## Spin–orbit coupling of s electrons in a magnetic field

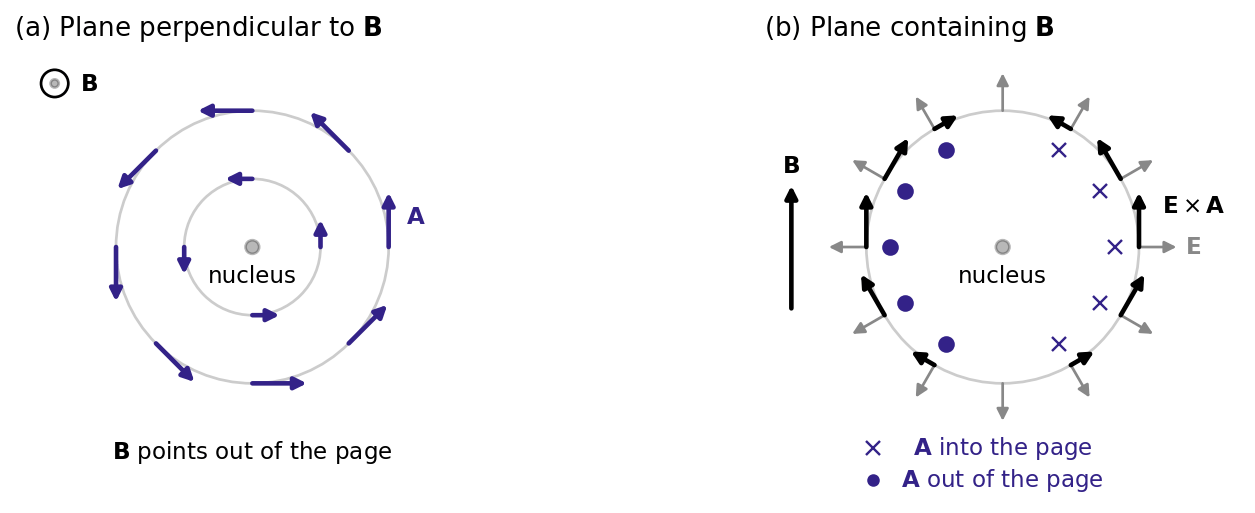

Spin–orbit coupling is widely expected to vanish in an s state, which has no orbital angular momentum. In a magnetic field $\mathbf B$ it does not. The coupling contains the kinetic momentum $\mathbf p+e\mathbf A$, and only the $\mathbf p$ part averages to zero. The vector potential $\mathbf A=\tfrac12\mathbf B\times\mathbf r$, circling the nucleus in panel (a), remains.

Panel (b) shows its product with the nuclear electric field $\mathbf E$. Compare black arrows at mirror positions left and right of the nucleus: their sideways parts cancel, while their parts along $\mathbf B$ add. This part varies as $\sin^2\theta$, where $\theta$ is the angle between $\mathbf r$ and $\mathbf B$. It vanishes at the two points without a black arrow, and its average over the sphere is $2/3$ of its equatorial value.

For a 1s electron bound to a fixed point nucleus of charge $Z$, the surviving term changes the $g$ factor, to leading order, by the fraction $+(Z\alpha)^2/6$, with $\alpha$ the fine-structure constant. The electron's motion contributes $-(Z\alpha)^2/2$. The sum, $-(Z\alpha)^2/3$, is the Breit shift; without the spin–orbit part, the reduction would be half as large again.